Appendix: Admissible range of the Dundurs parameters

Conventions and result

Two isotropic, linearly elastic bodies are joined along the plane y = 0. Body 1 fills y > 0 and body 2 fills y < 0. The deformation is plane strain: the displacement has the components uₓ and u_y, and neither depends on z. Body i has the shear modulus μᵢ > 0 and the Poisson ratio νᵢ, with 0 ≤ νᵢ ≤ 1/2. The abbreviation

κᵢ = 3 − 4νᵢ

then lies between 1 (at νᵢ = 1/2) and 3 (at νᵢ = 0). The Dundurs parameters are

α = [μ₁(κ₂ + 1) − μ₂(κ₁ + 1)] / [μ₁(κ₂ + 1) + μ₂(κ₁ + 1)],   (1)

β = [μ₁(κ₂ − 1) − μ₂(κ₁ − 1)] / [μ₁(κ₂ + 1) + μ₂(κ₁ + 1)].   (2)

An exchange of the two bodies reverses the sign of both parameters. The result to be proved is

−1 < α < 1,   (3)

(α − 1)/4 ≤ β ≤ (α + 1)/4,   (4)

and hence

|β| < 1/2.   (5)

Conversely, every pair (α, β) that satisfies (3) and (4) belongs to some pair of bodies of the stated kind. In the plane with α as abscissa and β as ordinate, the admissible set is a parallelogram with the corners (−1, −1/2), (−1, 0), (1, 1/2) and (1, 0), without its two vertical sides. The vertical sides are approached when the ratio μ₁/μ₂ tends to zero or to infinity.

Statement (5) follows from (3) and (4) in one line: β ≤ (α + 1)/4 < 1/2 and β ≥ (α − 1)/4 > −1/2.

First derivation: elimination of the modulus ratio

This route starts from the definitions (1) and (2). It holds α fixed and finds the smallest and the largest β.

Step 1: the range of α. Let

p = μ₁(κ₂ + 1),  q = μ₂(κ₁ + 1).

Both are positive, because the shear moduli are positive and κᵢ ≥ 1. Definition (1) reads α = (p − q)/(p + q), so that

p/(p + q) = (1 + α)/2,  q/(p + q) = (1 − α)/2.   (6)

Both fractions in (6) are positive, which gives −1 < α < 1.

Step 2: β at fixed α. Let

gᵢ = (κᵢ − 1)/(κᵢ + 1) = (1 − 2νᵢ)/[2(1 − νᵢ)].   (7)

The numerator of (2) is p g₂ − q g₁. Division by p + q and use of (6) give

β = (1 + α)g₂/2 − (1 − α)g₁/2.   (8)

The moduli have dropped out. At fixed Poisson ratios, (8) is a straight line in the (α, β) plane. It runs from the height −g₁ at α = −1 to the height g₂ at α = 1.

Step 3: the range of g. The derivative of g = (κ − 1)/(κ + 1) is

dg/dκ = 2/(κ + 1)² > 0.

Thus g grows with κ, from 0 at κ = 1 to 1/2 at κ = 3. In terms of the Poisson ratio, g falls from 1/2 at ν = 0 to 0 at ν = 1/2.

Step 4: the extremes. For −1 < α < 1 the coefficient of g₂ in (8) is positive and that of g₁ is negative. The largest β therefore has g₂ = 1/2 and g₁ = 0:

β_max = (1 + α)/4, at ν₂ = 0 and ν₁ = 1/2.

The smallest β has g₂ = 0 and g₁ = 1/2:

β_min = −(1 − α)/4 = (α − 1)/4, at ν₂ = 1/2 and ν₁ = 0.

These are the two bounds of (4).

Step 5: the converse. Choose any α between −1 and 1 and any two admissible Poisson ratios. The ratio p/q must equal (1 + α)/(1 − α), so the moduli must satisfy

μ₁/μ₂ = (1 + α)(κ₁ + 1) / [(1 − α)(κ₂ + 1)].   (9)

The right side is positive and finite, so such moduli exist. With α held fixed in this way, g₁ and g₂ can be varied independently over the closed interval from 0 to 1/2. The β of (8) is continuous in both, so it takes every value between β_min and β_max. The bounds (4) are attained and cannot be tightened. This completes the first derivation.

Equation (8) also locates pairs of equal Poisson ratio. For g₁ = g₂ = g it reduces to β = gα, a line through the origin. For ν₁ = ν₂ = 1/3 one has g = 1/4, and the line β = α/4 halves the interval (4) at each α.

Second derivation: surface compliances and a convex hull

This route solves an elastic problem, finds α and β as ratios of compliances, and then writes each bimaterial as a weighted mean of four corner points.

Step 1: the field in one half-plane. Take a body in y > 0 with constants μ and ν, loaded at its surface by tractions that vary as exp(ikx) with k > 0. Body forces are absent and the field decays for y → ∞. Equilibrium is met by a stress function φ with

σₓₓ = ∂²φ/∂y²,  σ_yy = ∂²φ/∂x²,  σₓ_y = −∂²φ/∂x∂y.

Compatibility requires φ to be biharmonic. The decaying solution of this form is

φ = (A + Bky) E,  E = exp(−ky + ikx),

with two constants A and B. In plane strain, Hooke's law is

2μ ∂uₓ/∂x = σₓₓ − ν(σₓₓ + σ_yy),
2μ ∂u_y/∂y = σ_yy − ν(σₓₓ + σ_yy),
μ(∂uₓ/∂y + ∂u_y/∂x) = σₓ_y.

Here σₓₓ + σ_yy = −2Bk²E. Integration of the first two lines gives

2μuₓ = −ik[A − 2(1 − ν)B + Bky] E,
2μu_y = k[A + (1 − 2ν)B + Bky] E.   (10)

The functions of integration vanish because the displacement varies as exp(ikx) and decays with y. Substitution of (10) in the third line gives ik²(A − B + Bky)E on both sides, so the law is satisfied in full.

Step 2: the surface compliance. Let τ and σ be the amplitudes of σₓ_y and σ_yy at y = 0. From φ,

σ = −k²A,  τ = ik²(A − B),

and therefore A = −σ/k² and B = (−σ + iτ)/k². Insertion in (10) at y = 0 yields

uₓ = −[2(1 − ν)τ + i(1 − 2ν)σ]/(2μk),
u_y = −[−i(1 − 2ν)τ + 2(1 − ν)σ]/(2μk).   (11)

The outward normal of this body points along −y, so the traction applied to it is −(τ, σ). The matrix that turns applied traction into surface displacement has the equal diagonal elements d and the off-diagonal elements ic (upper right) and −ic (lower left), where

d = 2(1 − ν)/(2μk) = (κ + 1)/(4μk),
c = (1 − 2ν)/(2μk) = (κ − 1)/(4μk).   (12)

The element d is the direct compliance. The element c couples a shear traction to a normal displacement. The eigenvalues of the matrix are d + c = κ/(2μk) and d − c = 1/(2μk), so their ratio is κ.

Step 3: two bodies. Body 2 lies in y < 0. A reflection in y = 0 reverses u_y and the normal component of the applied traction. It leaves d₂ unchanged and reverses the sign of the coupling elements. The traction applied to body 2 is +(τ, σ). The difference of the surface displacements, δ = u(body 1) − u(body 2), is then

δₓ = −(d₁ + d₂)(τ − iβσ),
δ_y = −(d₁ + d₂)(σ + iβτ),   (13)

with β = (c₂ − c₁)/(d₁ + d₂). The contrast of the direct compliances is α = (d₂ − d₁)/(d₁ + d₂). Insertion of (12) and multiplication of numerator and denominator by 4kμ₁μ₂ turn these two ratios into (2) and (1). The parameters found from the elastic problem are thus the Dundurs parameters.

Step 4: two non-negative parts of each compliance. For each body let

sᵢ = 2νᵢ/μᵢ,  tᵢ = (1 − 2νᵢ)/μᵢ.   (14)

Both are non-negative for 0 ≤ νᵢ ≤ 1/2, and their sum 1/μᵢ is positive. Since κᵢ + 1 = 4(1 − νᵢ) and κᵢ − 1 = 2(1 − 2νᵢ),

4kdᵢ = 2sᵢ + 4tᵢ,  4kcᵢ = 2tᵢ.   (15)

Let S = 2s₁ + 4t₁ + 2s₂ + 4t₂, which is positive, and define four weights:

w₁ = 2s₂/S,  w₂ = 4t₂/S,  w₃ = 2s₁/S,  w₄ = 4t₁/S.

They are non-negative and add up to 1. With (15) the compliance ratios become

α = w₁ + w₂ − w₃ − w₄,  β = (w₂ − w₄)/2.   (16)

In vector form,

(α, β) = w₁(1, 0) + w₂(1, 1/2) + w₃(−1, 0) + w₄(−1, −1/2).

Every bimaterial is therefore a weighted mean of four fixed points and lies in their convex hull, which is the parallelogram named above.

Step 5: the inequalities. Because the weights add up to 1, equation (16) gives 1 + α = 2(w₁ + w₂) and 1 − α = 2(w₃ + w₄). Both sums of weights are positive, since sᵢ and tᵢ do not vanish together. This proves (3). The distances of β from its two bounds are

(α + 1)/4 − β = (w₁ + w₄)/2 ≥ 0,
β − (α − 1)/4 = (w₂ + w₃)/2 ≥ 0,   (17)

which proves (4).

Step 6: the converse. A point of the parallelogram with −1 < α < 1 has at least one set of non-negative weights with sum 1, and (16) makes w₁ + w₂ and w₃ + w₄ positive. Choose any S > 0 and set s₂ = w₁S/2, t₂ = w₂S/4, s₁ = w₃S/2, t₁ = w₄S/4. The bodies with

μᵢ = 1/(sᵢ + tᵢ),  νᵢ = sᵢ/[2(sᵢ + tᵢ)]

have positive shear moduli and Poisson ratios from 0 to 1/2, and they reproduce the chosen point. This completes the second derivation.

What each route assumes

Both routes use isotropy, linear elasticity, plane strain, positive and finite shear moduli, and Poisson ratios from 0 to 1/2.

The first route takes (1) and (2) as given. Beyond them it needs the sign of p and q, the monotonic growth of g, and continuity. It uses no equilibrium equation, no geometry of the bodies and no condition at the interface. It proves a statement about two algebraic expressions.

The second route does not start from (1) and (2) but arrives at them. In exchange it assumes small strains, half-planes without body forces, fields that decay away from the surface, and equal and opposite tractions on the two surfaces. Its last steps rest on the non-negative parts (14) and on convexity. The wavenumber k cancels from α and β, so the result does not depend on the wavelength of the load.

The premise ν ≥ 0 enters the first route as g ≤ 1/2 and the second as sᵢ ≥ 0. If Poisson ratios with −1 < ν ≤ 1/2 are admitted, (7) gives 0 ≤ g < 3/4, and (8) gives the wider range

−3(1 − α)/8 < β < 3(1 + α)/8.

The premise of plane strain enters through κ = 3 − 4ν. In plane stress, (1) and (2) are used with κ = (3 − ν)/(1 + ν). For 0 ≤ ν ≤ 1/2 this κ runs from 3 down to 5/3, g runs from 1/2 down to 1/4, and (8) gives

(3α − 1)/8 ≤ β ≤ (3α + 1)/8.

At each α this interval has half the length of the interval (4).

Consequence for a crack in the interface

Let the interface be bonded for x > 0 and let a crack with traction-free faces occupy x < 0. The functions τ(x) and σ(x) now denote the interface tractions themselves, and Λ = k(d₁ + d₂), which does not depend on k. Differentiation of (13) with respect to x multiplies each Fourier component by ik. Since the fields are real, components with k < 0 follow by complex conjugation. The factor i sgn(k) that appears corresponds to the principal-value integral (1/π)∫ f(s) ds/(s − x). For W = σ + iτ this gives

d(δ_y + iδₓ)/dx = −Λ[(1/π) ∫₀^∞ W(s) ds/(s − x) + iβW(x)].   (18)

The left side vanishes on the bonded part. Try W = W₀(x/ℓ)^(−1/2 + iε), with a reference length ℓ and a real index ε. The substitution s = x exp(v) leaves an integrand whose odd part cancels in the principal value, and

(1/π) ∫₀^∞ W(s) ds/(s − x) = (i/π) W(x) ∫₀^∞ sin(εv)/sinh(v/2) dv = i tanh(πε) W(x).

Equation (18) then requires tanh(πε) = −β, or

ε = (1/2π) ln[(1 − β)/(1 + β)].   (19)

The bound (5) on β becomes a bound on the oscillation index:

|ε| < ln 3/(2π) = 0.175.

The phase of W turns by 2π when x changes by the factor exp(2π/|ε|). Within the stated premises this factor exceeds exp(4π²/ln 3) = 4.04 × 10¹⁵.

Copper on SiO₂

Body 1 is a copper film without texture, body 2 an oxide. For copper the compiled room-temperature values of Blaschke are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. The isotropic film is modelled in two ways. The Voigt average takes the strain as uniform over the grains, and the Reuss average takes the stress as uniform:

μ_V = (C₁₁ − C₁₂ + 3C₄₄)/5,
μ_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)].

Both have the bulk modulus K = (C₁₁ + 2C₁₂)/3 = 137 GPa, and the Poisson ratio follows from ν = (K − 2μ/3)/[2(K + μ/3)]. The oxide is a model layer standing for SiO₂, with an assumed shear modulus of 30 GPa and an assumed Poisson ratio of 0.2. The values of α, β and ε below therefore belong to this model.

Voigt film:
μ₁ = 54.8 GPa, ν₁ = 0.323
α = 0.367, β = 0.174
interval (4) for β: from −0.158 to 0.342
ε = −0.0559

Reuss film:
μ₁ = 40.1 GPa, ν₁ = 0.366
α = 0.256, β = 0.157
interval (4) for β: from −0.186 to 0.314
ε = −0.0505

Both points lie inside the parallelogram. The positive α states that the film has the smaller direct compliance. The positive β makes ε negative by (19).

The plot below shows the two bounds of (4) over the range (3), together with the points of the Voigt and the Reuss film on the model oxide with a shear modulus of 30 GPa and a Poisson ratio of 0.2. The bounds are parallel lines that enclose the admissible parallelogram, and both points lie closer to the upper one.

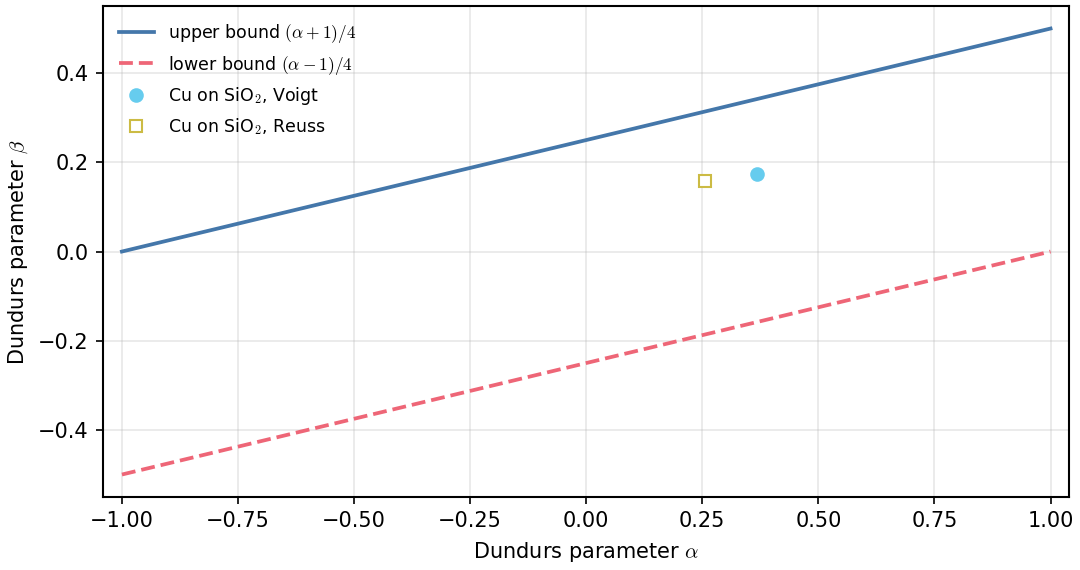

When the Poisson ratio of one body is known, (8) narrows the interval. With g₁ fixed by the film and g₂ free between 0 and 1/2,

−(1 − α)g₁/2 ≤ β ≤ (1 + α)/4 − (1 − α)g₁/2.

For the Voigt film g₁ = 0.261. At the α of this pair, β then lies between −0.0826 and 0.259, whatever admissible Poisson ratio the oxide has, provided that its shear modulus is adjusted by (9) to keep α fixed. The length of the interval has fallen from 1/2 to (1 + α)/4 = 0.342.